# Fastest-growing ripple wavelength under ion erosion

## Result

Let $h(x,t)$ be the height of a surface eroded by an ion beam, measured from its steadily receding mean plane. If a small disturbance obeys

$$h_t=-S\,h_{xx}-B\,h_{xxxx},\qquad S>0,\quad B>0, \tag{1}$$

with constant $S$ and $B$, then a ripple of wavelength $\lambda=2\pi/k$ has an amplitude proportional to $e^{\sigma t}$, where

$$\sigma(k)=Sk^2-Bk^4. \tag{2}$$

Three statements follow.

1. The fastest-growing wavelength is
$$\lambda_*=2\pi\sqrt{\frac{2B}{S}}. \tag{3}$$
2. Its amplitude growth rate is
$$\sigma_*=\frac{S^2}{4B}. \tag{4}$$
3. Every wavelength below
$$\lambda_c=2\pi\sqrt{\frac{B}{S}}=\frac{\lambda_*}{\sqrt2} \tag{5}$$
decays. The wavelength $\lambda_c$ itself neither grows nor decays, and every longer finite wavelength grows.

## Conventions

Subscripts $x$ and $t$ denote partial derivatives. The $x$ axis lies in the mean surface, along the projection of the beam, and points the way the ions travel. The height is positive towards the vacuum, so $h_{xx}>0$ at the bottom of a trough and $h_{xx}<0$ at the top of a crest. The angle of incidence $\theta$ is measured from the normal of the mean surface.

The wavenumber is $k=2\pi/\lambda$, with the factor $2\pi$ included. The rate $\sigma$ belongs to the amplitude. The squared amplitude, and with it the power spectrum of the height, grows at the rate $2\sigma$. The coefficient $S$ has the dimension length$^2$/time, and $B$ has the dimension length$^4$/time.

## Premises

1. The beam is uniform and steady: its energy, flux and angle do not change.
2. The surface is homogeneous and varies along $x$ alone. Variation along the second direction is admitted in a later section.
3. No part of the surface is shadowed, and sputtered material does not return to it.
4. Erosion lowers the surface at a vertical rate $R(h_x,h_{xx})$, a smooth function of local slope and local second derivative.
5. Smoothing moves material along the surface without loss. Its volume current per unit width is $J=B\,h_{xxx}$, with constant $B>0$.
6. The disturbance is small enough for products of $h$ and its derivatives to be dropped.
7. The coefficient $S=\partial R/\partial h_{xx}$, taken on the flat surface, is positive.

Premise 7 says that troughs are eroded faster than crests. Premise 5 describes a current that leaves crests: for $h=a\cos kx$ with $a>0$ one has $J=Bak^3\sin kx$, which is positive just to the right of the crest at $x=0$ and negative just to its left.

## Proof

### Step 1: from the premises to equation (1)

Call the height in the laboratory frame $H(x,t)$. Erosion lowers it at the rate $R$, and conservation of the moved volume adds $-J_x$:

$$H_t=-R(H_x,H_{xx})-B\,H_{xxxx}.$$

Expand $R$ about the flat surface and keep the terms of first order:

$$R(H_x,H_{xx})=R_0+c\,H_x+S\,H_{xx},$$

where $R_0=R(0,0)$, and $c$ and $S$ are the derivatives of $R$ with respect to slope and second derivative at the flat surface. Therefore

$$H_t=-R_0-c\,H_x-S\,H_{xx}-B\,H_{xxxx}. \tag{6}$$

The first two terms on the right describe uniform recession and sideways drift. Both are removed by the substitution

$$H(x,t)=-R_0t+h(\xi,t),\qquad \xi=x-ct.$$

The chain rule gives

$$H_t=-R_0-c\,h_\xi+h_t,$$

while each $x$ derivative of $H$ equals the corresponding $\xi$ derivative of $h$. Insertion into (6) cancels $-R_0$ and $-c\,h_\xi$ on both sides and leaves

$$h_t=-S\,h_{\xi\xi}-B\,h_{\xi\xi\xi\xi}.$$

Writing $x$ again for $\xi$ yields (1). The change of frame shifts the pattern without stretching it, so wavelengths and amplitudes are the same in both frames. At oblique incidence the ripples may travel with velocity $c$, and the three statements are unaffected.

### Step 2: each wavelength evolves independently

Let $h$ be smooth and periodic with period $L$, where $L$ is any chosen multiple of the wavelength under study. For $k=2\pi n/L$ with integer $n$, define the Fourier amplitude

$$A_k(t)=\frac1L\int_0^L h(x,t)\,e^{-ikx}\,dx.$$

One integration by parts gives

$$\int_0^L h_x\,e^{-ikx}\,dx=\Big[h\,e^{-ikx}\Big]_0^L+ik\int_0^L h\,e^{-ikx}\,dx .$$

The bracket vanishes because $h$ and $e^{-ikx}$ both have period $L$. The same holds for every derivative of $h$, so each $x$ derivative contributes one factor $ik$. Two derivatives give $(ik)^2=-k^2$, and four give $(ik)^4=k^4$. Differentiate $A_k$ with respect to time and insert (1):

$$\frac{dA_k}{dt}=-S(-k^2)A_k-Bk^4A_k=(Sk^2-Bk^4)A_k .$$

Its unique solution for a given initial amplitude is

$$A_k(t)=A_k(0)\,e^{\sigma(k)t},\qquad \sigma(k)=Sk^2-Bk^4,$$

which is (2). The height is real, so the amplitudes at $k$ and $-k$ are complex conjugates. Since $\sigma(-k)=\sigma(k)$, they grow together, and the real ripple they form keeps its phase in the moving frame. It is enough to consider $k>0$ from here on.

The two signs in (2) have a direct reading. Erosion feeds the ripple at the rate $Sk^2$, and smoothing drains it at the rate $Bk^4$.

### Step 3: the maximum

Complete the square in $k^2$:

$$\sigma(k)=\frac{S^2}{4B}-B\left(k^2-\frac{S}{2B}\right)^2. \tag{7}$$

Expanding the square confirms this: it produces $-Bk^4+Sk^2-S^2/(4B)$, and the last term cancels the constant in front.

Because $B>0$, the subtracted term is never negative. It vanishes for one positive wavenumber,

$$k_*=\sqrt{\frac{S}{2B}} .$$

Hence $\sigma(k)\le S^2/(4B)$ for all $k$, with equality at $k=k_*$ and at no other positive $k$. This is a global maximum, and its value is (4). The map $\lambda=2\pi/k$ is one-to-one for positive $k$, so the maximum over wavelengths is reached at the corresponding point

$$\lambda_*=\frac{2\pi}{k_*}=2\pi\sqrt{\frac{2B}{S}},$$

which is (3).

At this wavelength the two competing rates are

$$Sk_*^2=\frac{S^2}{2B},\qquad Bk_*^4=\frac{S^2}{4B}.$$

Smoothing therefore cancels half of the erosive feeding at $\lambda_*$, and the other half is the net growth.

### Step 4: growth and decay

Factor the rate:

$$\sigma(k)=k^2\,(S-Bk^2).$$

For $k>0$ the sign of $\sigma$ is the sign of $S-Bk^2$. It changes at $k_c=\sqrt{S/B}$, which corresponds to $\lambda_c=2\pi\sqrt{B/S}$.

- If $\lambda<\lambda_c$, then $k>k_c$ and $\sigma<0$: the ripple decays.
- If $\lambda=\lambda_c$, then $\sigma=0$: the amplitude stays constant.
- If $\lambda>\lambda_c$ and $\lambda$ is finite, then $0<k<k_c$ and $\sigma>0$: the ripple grows.

Since $k_c=\sqrt2\,k_*$, the two lengths are related by $\lambda_*=\sqrt2\,\lambda_c$. This completes the proof. $\blacksquare$

## Consequences

### Reduced form of the growth law

Use $S=2Bk_*^2$ and $\sigma_*=Bk_*^4$ in (2). With $s=\lambda_*/\lambda=k/k_*$,

$$\frac{\sigma}{\sigma_*}=s^2(2-s^2). \tag{8}$$

One curve thus describes every pair of positive coefficients.

| $\lambda/\lambda_*$ | $s^2$ | $\sigma/\sigma_*$ |
|---:|---:|---:|
| 1/2 | 4 | −8 |
| $1/\sqrt2$ | 2 | 0 |
| 1 | 1 | 1 |
| 2 | 1/4 | 7/16 |
| 4 | 1/16 | 31/256 |

The curve is unequal on its two sides. Halving the optimum wavelength gives decay at eight times the peak growth rate, whereas doubling it leaves growth at 7/16 of the peak rate.

Wavelength, in units of $\lambda_*$, is varied in the plot of (8), which holds for every pair of positive $S$ and $B$. The growth rate rises steeply through zero at $\lambda_c$, peaks at $\lambda_*$ and falls off slowly towards longer wavelengths, where it stays positive.

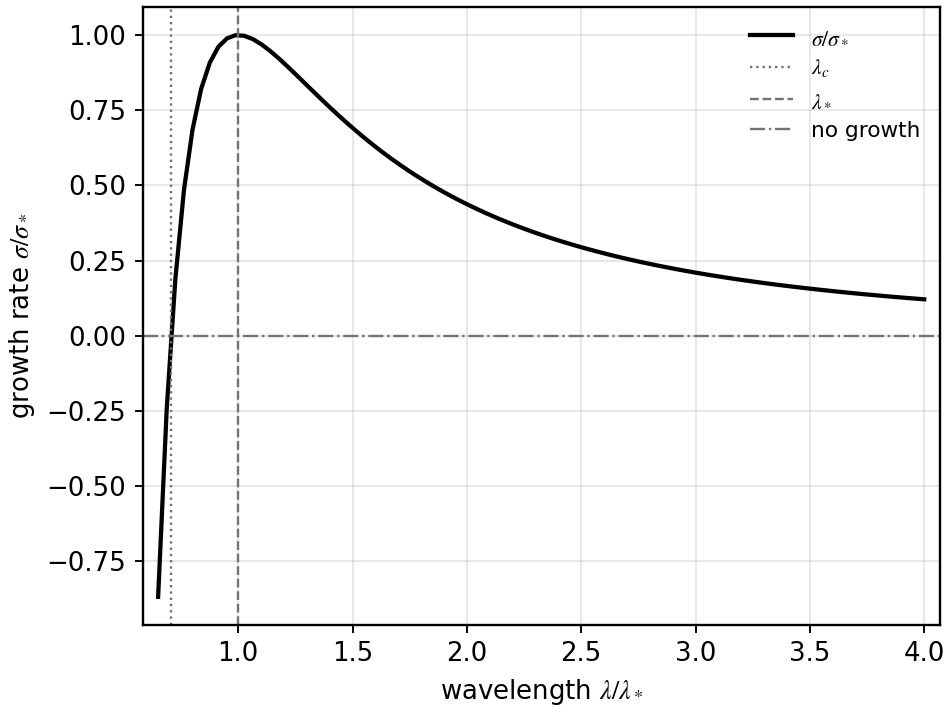

### How the wavelength is selected

Equation (7) also gives the amplitude of any ripple relative to the fastest one. For nonzero initial amplitudes,

$$\frac{|A_k(t)|}{|A_{k_*}(t)|}=\frac{|A_k(0)|}{|A_{k_*}(0)|}\,\exp\!\left[-B\,(k^2-k_*^2)^2\,t\right].$$

For every positive $k\ne k_*$ this ratio tends to zero as $t$ grows within the linear equation. Long ripples with $\lambda>\lambda_*$ grow in absolute terms and still lose ground to the fastest ripple.

Suppose that all wavenumbers start with equal amplitude. The relative amplitude has fallen to $1/e$ where $B(k^2-k_*^2)^2t=1$. Since $Bk_*^4=\sigma_*$, these edges lie at

$$k_\pm=k_*\sqrt{1\pm\frac{1}{\sqrt{\sigma_*t}}}. \tag{9}$$

The lower edge is at positive $k$ once $\sigma_*t>1$. Both edges approach $k_*$ as $t$ increases, so the spectrum narrows around the selected wavelength.

### Coefficients from wavelength and growth rate

Equations (3) and (4) can be inverted. From $\sigma_*=Bk_*^4$ and $S=2Bk_*^2$,

$$B=\frac{\sigma_*}{k_*^4}=\frac{\sigma_*\lambda_*^4}{16\pi^4},\qquad
S=\frac{2\sigma_*}{k_*^2}=\frac{\sigma_*\lambda_*^2}{2\pi^2}. \tag{10}$$

The wavelength alone fixes the ratio $B/S$. The growth rate is needed to fix the two coefficients separately. If the rate has been taken from the power spectrum, it must be halved before it enters (10).

### Dependence on ion flux

Let the ion flux be $\Phi$, and let $S$ be proportional to $\Phi$ at fixed energy and angle. Two cases for the smoothing coefficient lead to different laws.

- If $B$ is also proportional to $\Phi$, then $B/S$ is constant. The wavelength $\lambda_*$ does not depend on flux, and $\sigma_*$ is proportional to $\Phi$.
- If $B$ does not depend on $\Phi$, then $\lambda_*$ is proportional to $\Phi^{-1/2}$, and $\sigma_*$ is proportional to $\Phi^2$.

In the first case the growth exponent $\sigma_*t$ depends on the fluence $\Phi t$ alone. In the second case it is proportional to $\Phi^2t$, so at equal fluence a higher flux gives more growth.

### Ripple direction on a two-dimensional surface

Let the disturbance also vary along $y$, perpendicular to the projected beam, with isotropic smoothing. In the moving frame take

$$h_t=-S_xh_{xx}-S_yh_{yy}-B\,(h_{xxxx}+2h_{xxyy}+h_{yyyy}).$$

For a wave vector of length $k$ at angle $\varphi$ to the $x$ axis, each derivative brings down the corresponding component of the wave vector. The growth rate becomes

$$\sigma=S_\varphi k^2-Bk^4,\qquad S_\varphi=S_x\cos^2\varphi+S_y\sin^2\varphi .$$

Along each direction this has the form of (2). If $S_\varphi>0$, its peak is $S_\varphi^2/(4B)$. If $S_\varphi\le0$, no ripple in that direction grows.

Now let $S_x>0$ and $S_x>S_y$. Then

$$S_\varphi=S_x-(S_x-S_y)\sin^2\varphi\le S_x,$$

with equality when $\sin\varphi=0$. The fastest ripple has its wave vector along the projected beam and its crests perpendicular to it. Its wavelength and rate are (3) and (4) with $S=S_x$.

## Numerical illustration: silica under argon ions

Consider a model of a fused silica surface under Ar$^+$ ions of 800 eV at $\theta=$ 55°. The coefficients for this beam are assumed to be $S=$ 0.2 nm²/s and $B=$ 2 nm⁴/s. The results below belong to this model; they are not measured properties of silica.

**Wavelengths.** Equations (3) and (5) give

$$\lambda_*=2\pi\sqrt{2B/S}=28.1\ \text{nm},\qquad
\lambda_c=2\pi\sqrt{B/S}=19.9\ \text{nm}.$$

**Growth rate.** Equation (4) gives $\sigma_*=$ 0.00500 s⁻¹. The amplitude of the fastest ripple grows by a factor $e$ in $1/\sigma_*=$ 200 s.

**Comparison of three wavelengths.** Equation (2), applied for 300 s, gives the following rates and amplitude factors.

| Wavelength (nm) | $\sigma$ (s⁻¹) | $e^{\sigma t}$ |
|---:|---:|---:|
| 15 | −0.0265 | 3.55 × 10⁻⁴ |
| 28.1 | 0.00500 | 4.48 |
| 60 | 0.00195 | 1.80 |

The first wavelength lies below $\lambda_c$ and decays. The third lies above $\lambda_*$ and grows more slowly than the second.

**Width of the selected band.** After the same time $\sigma_*t=$ 1.50, which exceeds 1, so both edges in (9) exist. For equal initial amplitudes they correspond to wavelengths of 20.8 nm and 65.6 nm.

**Shadowing.** A ray of the beam descends by $\cot\theta$ per unit distance along $x$. If $h_x>-\cot\theta$ everywhere, the mean value theorem gives $h(x-d)<h(x)+d\cot\theta$ for every $d>0$. The surface upstream then lies below the ray that reaches $x$, and no point is shadowed.

Let the fastest ripple be present alone, with an assumed initial amplitude of 0.1 nm. After 300 s its amplitude is 0.448 nm. A sinusoid of amplitude $a$ has the greatest slope $k_*a$, here 0.100. The limit is $\cot\theta=$ 0.700, more than five times as large, so this ripple casts no shadow during the stated time.